**A circular dichroism reading that changes sign when the crystal is turned over**

**Problem**

A plane-parallel slab of Nd-doped langasite, La₃Ga₅SiO₁₄, has thickness d = 1 mm. Light of vacuum wavelength λ = 600 nm crosses it at normal incidence. The slab is modelled as homogeneous, non-depolarising and reciprocal, and reflections at its faces are left out. A uniform built-in strain is assumed to have set the axes of linear birefringence and linear dichroism apart. The optical constants are assumed parameters of this model:

- mean extinction coefficient: k̄ = 10⁻⁵
- linear dichroism: Δk = 2 × 10⁻⁶, with the more strongly absorbing axis at azimuth θ = 40°
- linear birefringence: Δn = 2 × 10⁻⁵, with the slow axis at azimuth φ = 15°
- circular dichroism: k_L − k_R = 10⁻⁷
- circular birefringence: n_L − n_R = 5 × 10⁻⁶

Azimuths run from x towards y. L and R denote left and right circular polarisation.

(a) Find the dichroism and birefringence parameters of the whole slab.
(b) An instrument sends in right and left circular light of equal intensity and reports (I_R − I_L)/(I_R + I_L) from the transmitted intensities. What does it report for each orientation of the slab?
(c) Recover the true circular dichroism and test the result against the full matrix exponential.
(d) To second order, below which thickness does the turned slab give the correct sign?

**Conventions**

The axes x, y, z are right-handed, light travels along +z, and fields vary as exp(iωt). A wave of complex index n − ik then acquires the factor exp(−2πi(n − ik)d/λ). Right circular light turns clockwise for an observer facing the source.

The Stokes parameters are S₀ = E†E and Sⱼ = E†σⱼE, with

σ₁ = [[1, 0], [0, −1]], σ₂ = [[0, 1], [1, 0]], σ₃ = [[0, −i], [i, 0]].

Thus S₁ compares x with y, S₂ compares the two diagonals, and S₃ is right minus left circular intensity.

Each slab parameter is defined by what its contribution would do alone:

- A = 4πk̄d/λ
- LD = 2π(k_x − k_y)d/λ and LB = 2π(n_x − n_y)d/λ
- LD′ and LB′: the same differences, taken between the diagonal at equal angles to +x and +y and the diagonal perpendicular to it
- CD = 2π(k_L − k_R)d/λ and CB = 2π(n_L − n_R)d/λ

All seven are pure numbers, since d and λ are both lengths.

**Step 1. From the field to the Mueller matrix**

The field leaves the slab as E(d) = exp(G)E(0), with

G = −½[(A + iΦ)·1 + (LD + iLB)σ₁ + (LD′ + iLB′)σ₂ − (CD + iCB)σ₃].

Φ is the phase common to all polarisations. The last sign is negative because σ₃ has eigenvalue +1 for right circular light, while CD and CB are left minus right.

*Predict: which parts of G can change the total intensity S₀?*

In a homogeneous slab the field obeys dE/dz = (G/d)E. Hence d·dSⱼ/dz = E†(σⱼG + G†σⱼ)E, where σ₀ is the unit matrix. For j = 0 this contains G + G†, from which the birefringences and Φ drop out. Absorption and dichroism remain. For the other Sⱼ, the products of the σ matrices turn birefringence into rotations among S₁, S₂ and S₃. Collecting terms gives dS/dz = mS, with

m·d = −A·1 + K,

K =
[ 0, −LD, −LD′, CD ]
[ −LD, 0, CB, LB′ ]
[ −LD′, −CB, 0, −LB ]
[ CD, −LB′, LB, 0 ]

The entries of m are rates per unit length. Since m does not depend on z, M = exp(m·d). The unit matrix commutes with K, so

M = exp(−A)·exp(K) = exp(−A)·(1 + K + ½K² + …).

**Step 2. The second-order term**

The instrument's incident Stokes vectors are (1, 0, 0, ±1). The transmitted intensities are M₀₀ ± M₀₃, so it reports M₀₃/M₀₀.

*Predict: K is symmetric in its 03 and 30 entries. Does K² keep that symmetry?*

Multiply row 0 by column 3, then row 3 by column 0:

(K²)₀₃ = (−LD)(LB′) + (−LD′)(−LB) = LD′·LB − LD·LB′
(K²)₃₀ = (−LB′)(−LD) + (LB)(−LD′) = −(LD′·LB − LD·LB′)

The symmetry is lost. Also (K²)₀₀ = LD² + LD′² + CD², so dividing by M₀₀ removes exp(−A) and alters the 03 and 30 ratios from third order onwards. To second order,

M₀₃/M₀₀ = CD + X
M₃₀/M₀₀ = CD − X
X = ½(LD′·LB − LD·LB′)

The mean of the two ratios is CD, and half their difference is the linear artefact X.

**Step 3. What the axes do**

Write D = 2πΔk·d/λ and B = 2πΔn·d/λ. Rotating the axes of each linear property to its azimuth gives

LD = D cos 2θ, LD′ = D sin 2θ
LB = B cos 2φ, LB′ = B sin 2φ

*Predict: can the artefact be removed by rotating the slab about the beam?*

Substitution gives X = ½DB sin 2(θ − φ). Rotation about the beam adds the same angle to θ and φ, so X stays unchanged. It vanishes if the two sets of axes are parallel or perpendicular.

**Step 4. Turning the slab over**

Turn the slab by half a turn about x.

*Predict: which parameters change sign?*

By the reciprocity theorem, light crossing the slab in the opposite direction sees the transposed Jones matrix. The half turn also reverses y, so G becomes σ₁Gᵀσ₁. This operation leaves σ₁ and σ₃ as they are and reverses σ₂. Therefore LD′ and LB′ change sign, while A, LD, LB, CD and CB do not.

Each product in X contains one primed factor, so X changes sign. The turned slab reads CD − X to second order.

A stronger statement follows. With Q = diag(1, 1, −1, 1), the sign changes turn K into QKᵀQ. Because Q² = 1, the whole Mueller matrix becomes QMᵀQ. Its 03 entry is the 30 entry of the unturned slab, at every order.

**Solution of (a)**

The common factor is

2πd/λ = 2π × (1 mm)/(600 nm) = 1.05 × 10⁴.

Multiplying by the optical constants and resolving the linear parts along the axes gives:

- A = 2 × 1.05 × 10⁴ × 10⁻⁵ = 0.209
- D = 1.05 × 10⁴ × 2 × 10⁻⁶ = 0.0209
- B = 1.05 × 10⁴ × 2 × 10⁻⁵ = 0.209
- LD = 0.00364 and LD′ = 0.0206
- LB = 0.181 and LB′ = 0.105
- CD = 0.00105 and CB = 0.0524

**Solution of (b)**

*Predict: CD is linear in a small quantity and X is quadratic. Must X be the smaller of the two?*

The artefact is

X = ½(0.0206 × 0.181 − 0.00364 × 0.105) = 0.00168.

It exceeds CD here, because the product of the linear parameters is compared with a much weaker circular one. To second order the instrument reports:

- first orientation: CD + X = 0.00273
- turned over: CD − X = −6.33 × 10⁻⁴

The second reading is negative although the true CD is positive.

**Solution of (c)**

Now let the full exponential of m·d supply the readings:

- first orientation: M₀₃/M₀₀ = 0.00274
- turned over: M₀₃/M₀₀ = −6.09 × 10⁻⁴

Their mean is 0.00106, and half their difference is 0.00167. The mean differs from the true CD of 0.00105 by 1.6 percent.

*Predict: does the third-order term spoil the mean, the difference, or both?*

Another multiplication by K gives equal entries:

(K³)₀₃ = (K³)₃₀ = CD(LD² + LD′² + CD² − LB² − LB′²) + CB(LD·LB + LD′·LB′).

The third-order term therefore cancels in the difference and stays in the mean. Take one sixth of it, and subtract ½CD(LD² + LD′² + CD²) for the division by M₀₀. The shift of the mean is

δ = [CB(LD·LB + LD′·LB′) − CD(LB² + LB′²)]/6 − CD(LD² + LD′² + CD²)/3.

With the values of (a), δ = 1.68 × 10⁻⁵. Then CD + δ = 0.00106, which accounts for the mean of the full readings.

**Solution of (d)**

*Predict: how do CD and X grow with thickness?*

CD contains one factor d, and X contains two. Write CD = c·d and X = ξ·d²:

c = 0.00105/(1 mm) = 0.00105 mm⁻¹
ξ = 0.00168/(1 mm)² = 0.00168 mm⁻²

The turned slab reads c·d − ξ·d² = ξ·d(d* − d) to second order, where

d* = c/ξ = 0.623 mm.

For a positive thickness below d*, the reading is positive and has the sign of the true CD. The slab of the problem is thicker than d*, which is why its turned reading is negative.

The reading M₀₃/M₀₀ from the full exponential is plotted against thickness for both orientations, together with the true CD, at λ = 600 nm and with the optical constants and azimuths of the problem held fixed. The curve of the turned slab rises at first, then bends down and crosses zero close to the second-order d* = 0.623 mm. In the first orientation the reading stays positive but climbs increasingly far above the true CD.

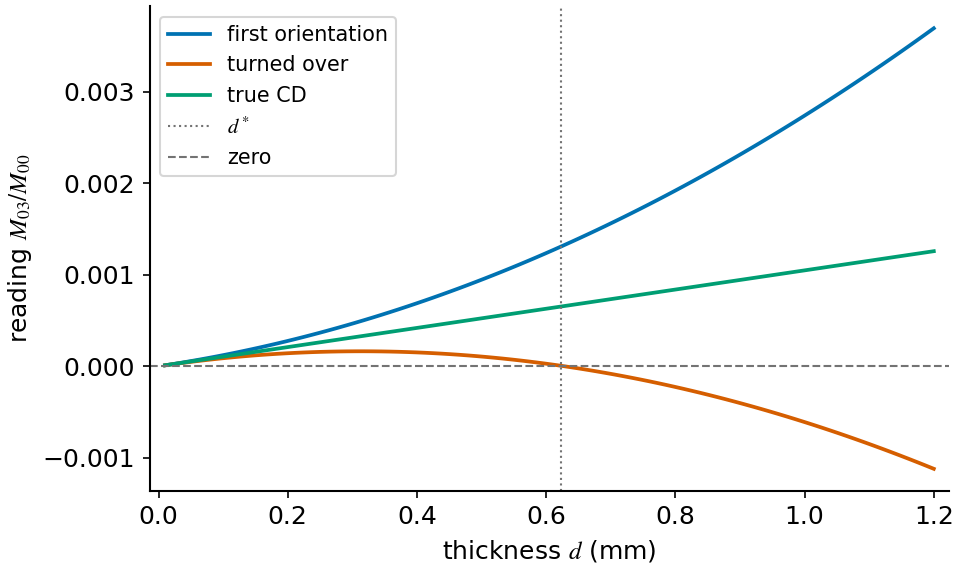

**Answers**

(a) The true circular dichroism parameter is CD = 0.00105; the linear parameters are listed above.
(b) The second-order readings are 0.00273 and, after turning over, −6.33 × 10⁻⁴.
(c) The mean of the full readings gives CD ≈ 0.00106.
(d) The sign is correct below d* = 0.623 mm.